# Orbits and Fermi energy from the shells of a spherical cavity

## Model and data

A sodium cluster is modelled as $N$ independent electrons of mass $m$, with two spin states, in a hard-walled sphere of radius $R=r_su$. Here $u=N^{1/3}$, and $r_s$ is independent of size and temperature. The shell energy $\delta F$ is the part of the free energy that oscillates with $N$. Its minima mark closed shells. Its envelope beats, and the stretch between two envelope minima, or nodes, is a supershell.

The readings below were made for this exercise from the two-orbit model derived next, and rounded. Their errors are independent standard deviations. The first four describe $\delta F/\sqrt u$ at zero temperature.

| Reading | Value |
|---|---|
| Node $u_1$ | 8.9 ± 0.1 |
| Next node $u_2$ | 16.0 ± 0.1 |
| Shell period $s$ in $u$, at the beat maximum between them | 0.607 ± 0.003 |
| Envelope ratio $\rho$, node to maximum | 0.13 ± 0.02 |
| Envelope $A_0$ of $\delta F$ at that maximum, zero temperature | (2.14 ± 0.06) eV |
| Temperature $T$ of a warm run | (400 ± 5) K |
| Ratio $Q$ of warm to cold envelope at that size | 0.50 ± 0.01 |

Find the two classical orbits responsible, the Fermi energy $E_F$ and $r_s$, with their errors.

## From levels to orbits

Write $E=\hbar^2k^2/2m$, $x=kR$ and $\lambda=l+\tfrac12=x\cos\varphi$, where $l$ is the angular momentum quantum number. For $x\gg1$ the WKB rule, with phase losses of $\pi/2$ at the inner turning point and $\pi$ at the wall, is

$$S=x(\sin\varphi-\varphi\cos\varphi)=\pi\left(n+\tfrac34\right),\qquad n=0,1,\dots$$

As a function of $x$ and $\lambda$, $S$ has derivatives $\partial_xS=\sin\varphi$ and $\partial_\lambda S=-\varphi$. Each level holds $4\lambda$ electrons. Poisson summation over $n$ and $l$ gives the density of states per unit $x$ as a sum over all integers $p,t$:

$$g(x)=\sum_{p,t}\int_0^x\frac{4\lambda}{\pi}\sin\varphi\;e^{i\Phi}\,d\lambda,\qquad \Phi=2pS-\frac{3\pi p}{2}+2\pi t\left(\lambda-\tfrac12\right).$$

The term $p=t=0$ equals $4x^2/3\pi$. The model takes it as the whole smooth density, so $N=4(k_FR)^3/9\pi$ and $k_FR=\kappa u$, with $\kappa=(9\pi/4)^{1/3}$ = 1.92.

**Predict:** what motion corresponds to a stationary phase $\Phi$?

The derivative $\partial_\lambda\Phi=2(\pi t-p\varphi)$ vanishes at $\varphi=\pi t/p$. A chord passing at distance $\lambda/k$ from the centre subtends the angle $2\varphi$, so $p$ chords close after $t$ turns. This is a periodic orbit of length $\ell R$, with $\ell=2p\sin\varphi$.

We keep the interior stationary points, $p>2t>0$, and their complex conjugates, and drop end-point contributions. Since $\partial_\lambda^2\Phi=2p/(x\sin\varphi)$, each Gaussian integral supplies $\sqrt{\pi x\sin\varphi/p}\;e^{i\pi/4}$. The oscillating density is

$$\delta g=x^{3/2}\sum_{p,t}a\cos(\ell x+\theta),\qquad a=4\sin2\varphi\sqrt{\frac{\sin\varphi}{\pi p}},\qquad \theta=\frac\pi4-\frac{3\pi p}{2}-\pi t.$$

## From orbits to shell energy

**Predict:** does heating suppress long or short orbits more strongly?

From now on $x=\kappa u$. For $x\gg1$ and $k_BT\ll E_F$, we hold each amplitude constant near $E_F$ and linearise its phase, which advances with energy at the rate $\omega=\ell x/2E_F$.

At zero temperature the grand potential obeys $\partial^2\Omega/\partial\mu^2=-(\text{density of states per unit energy})$, with $\mu$ the chemical potential. Integrating twice divides each term of $(x/2E_F)\,\delta g$ by $\omega^2$. At temperature $T$ this result is averaged over energy with the negative derivative of the Fermi function, which multiplies each term by

$$D(X)=\int_{-\infty}^{\infty}\frac{\cos(Xz/\pi)}{4\cosh^2(z/2)}\,dz=\frac{X}{\sinh X},\qquad X=\pi\omega k_BT.$$

To first order in the oscillating part, $\delta F$ at fixed $N$ equals $\delta\Omega$ at the smooth chemical potential, which we set to $E_F$:

$$\delta F=2E_F\sqrt x\sum_{p,t}w\,D(\ell y)\cos(\ell x+\theta),$$

$$w=\frac a{\ell^2}=\frac{2\cos\varphi}{p^{5/2}\sqrt{\pi\sin\varphi}},\qquad y=\frac{\pi xk_BT}{2E_F}.$$

Because $D$ falls monotonically from 1 to 0, long orbits fade first.

## First inversion: the orbits

The two-orbit model keeps lengths $\ell_-<\ell_+$ with weights $w_->w_+$. Put $\Delta=\ell_+-\ell_-$. At zero temperature the sum is the real part of two rotating phasors, with envelope

$$\sqrt{w_-^2+w_+^2+2w_-w_+\cos\chi},\qquad \chi=x\Delta+\theta_+-\theta_-.$$

Nodes occur where $\chi$ is an odd multiple of $\pi$. Hence

$$b=u_2-u_1=\frac{2\pi}{\kappa\Delta},\qquad \rho=\frac{w_--w_+}{w_-+w_+}.$$

**Predict:** is the shell period set by the plain mean of the two lengths?

Where the phasors align, the phase of their sum advances with $x$ at the weighted mean

$$\ell_0=\frac{w_-\ell_-+w_+\ell_+}{w_-+w_+}=\frac{\ell_-+\ell_+}{2}-\frac{\rho\Delta}{2},$$

so $s=2\pi/\kappa\ell_0$. Solving for the lengths gives

$$\ell_\pm=\ell_0+\frac{(\rho\pm1)\Delta}{2},\qquad \ell_0=\frac{2\pi}{\kappa s},\qquad \Delta=\frac{2\pi}{\kappa b}.$$

To first order, $d\ell_0=-\ell_0\,ds/s$ and $d\Delta=-\Delta\,db/b$. Independent errors $\sigma$ add in quadrature, so $\sigma_b^2=2\sigma_u^2$ and

$$\sigma_\pm^2=\left(\frac{\ell_0\sigma_s}{s}\right)^2+\left(\frac{(\rho\pm1)\Delta\,\sigma_b}{2b}\right)^2+\left(\frac{\Delta\,\sigma_\rho}{2}\right)^2.$$

The data yield $\ell_-$ = 5.193 ± 0.027 and $\ell_+$ = 5.654 ± 0.028. The largest error comes from $s$. It shifts both lengths equally and cancels in their difference, $\Delta$ = 0.461 ± 0.009.

**Predict:** which of these orbits, the complete list for $p\le5$, fit?

| Orbit $(p,t)$ | $\ell$ | $w$ |
|---|---|---|
| Triangle (3, 1) | $3\sqrt3$ = 5.196 | 0.0389 |
| Square (4, 1) | $4\sqrt2$ = 5.657 | 0.0297 |
| Pentagon (5, 1) | 5.878 | 0.0213 |
| Star (5, 2) | 9.511 | 0.0064 |

The triangle and square, labelled 3 and 4 below, each fit within one standard deviation. The pentagon lies 8.1 standard deviations above $\ell_+$. Further one-turn polygons are longer still, and $\sin\varphi>2t/p$ gives $\ell>8$ for $t\ge2$.

The same inequality gives $w<\sqrt{2/\pi}/p^2$, which is below $w_4$ for $p\ge6$. The triangle and square are therefore the two heaviest orbits, and $w_3>w_4$ as presumed.

From here on we use their geometric lengths and weights. The plain mean length gives shells every 0.603 in $N^{1/3}$, which the unequal weights shift to 0.607 at a beat maximum. Nodes recur every 7.11.

The phases give a check, since the inversion used the nodes through their difference alone. With $\chi=x\Delta-3\pi/2$, nodes fall at $u=5b/4$ = 8.88 and $9b/4$ = 15.99, matching both readings. The maximum between them lies at $x_*=7\pi/2\Delta$ = 23.9, or $N\approx$ 1923.

## Second inversion: the Fermi energy

At $x_*$ the two amplitudes add, so

$$Q=\frac{w_3D(X_3)+w_4D(X_4)}{w_3+w_4},\qquad X_p=\ell_py.$$

The right side decreases monotonically with $y$, so the root is unique: $y$ = 0.404. Then $E_F=\pi x_*k_BT/2y$.

**Predict:** does a given relative error in $Q$ grow or shrink on its way into $E_F$?

From $d\ln D/d\ln X=1-X\coth X$ we obtain $d\ln Q=-G\,d\ln y$, where

$$G=\frac{\sum_{p=3,4}w_pD(X_p)\,(X_p\coth X_p-1)}{\sum_{p=3,4}w_pD(X_p)}.$$

Since $E_F\propto T/y$,

$$\frac{dE_F}{E_F}=\frac{dT}{T}+\frac{dQ}{GQ},\qquad \left(\frac{\sigma_E}{E_F}\right)^2=\left(\frac{\sigma_T}{T}\right)^2+\left(\frac{\sigma_Q}{GQ}\right)^2.$$

Here $G$ = 1.23 exceeds 1, so the error shrinks. The ratio contributes 1.6% and the temperature 1.25%, giving

$E_F$ = (3.20 ± 0.07) eV.

The unused reading $A_0=2E_F\sqrt{x_*}\,(w_3+w_4)$ passes its relative error unchanged to $E_F$. It gives (3.20 ± 0.09) eV, in agreement.

**Predict:** would a run at 100 K, with the same $\sigma_Q$, do better?

For small $X$, $X\coth X-1\approx X^2/3$, so $G$ vanishes as $T^2$. At 100 K the model gives $Q$ = 0.952 and $G$ = 0.097. The ratio alone would then contribute 11%, more than the whole error of the warm run.

Which temperature would fix $E_F$ best? The plot shows $\sigma_E/E_F$ and its two contributions against the temperature of the run, with $E_F$ = 3.20 eV, $\sigma_Q$ = 0.01 and $\sigma_T$ = 5 K held fixed. The error from the ratio grows on the cold side, where $G$ is small, and on the hot side, where $Q$ is small, so the total has a broad minimum, only slightly below the 2.0% of the warm run at 400 K.

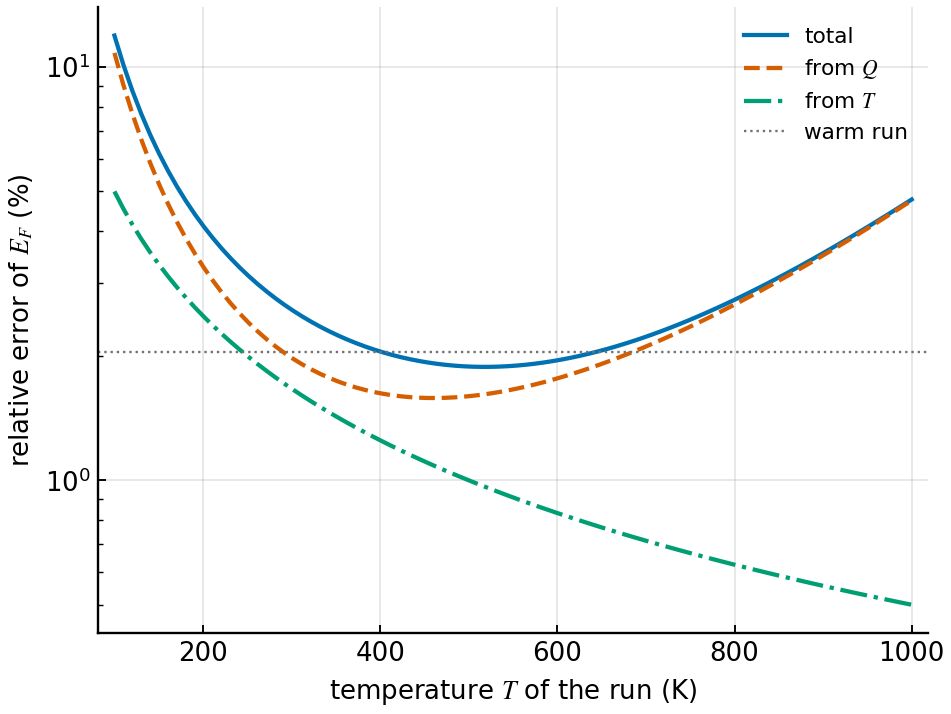

## What the data determine

The mass and $r_s$ enter $\delta F$ through $E_F=\hbar^2\kappa^2/(2mr_s^2)$ alone, so the readings fix the product $mr_s^2$. With $m$ assumed equal to the free-electron mass,

$$r_s=\frac{\hbar\kappa}{\sqrt{2mE_F}},\qquad \frac{\sigma_r}{r_s}=\frac{\sigma_E}{2E_F},$$

and the model cluster has $r_s$ = (0.209 ± 0.002) nm.

The readings were generated from the triangle and square with an assumed Fermi energy of 3.2 eV. Both the thermal damping and the cold amplitude recover this model value within their errors.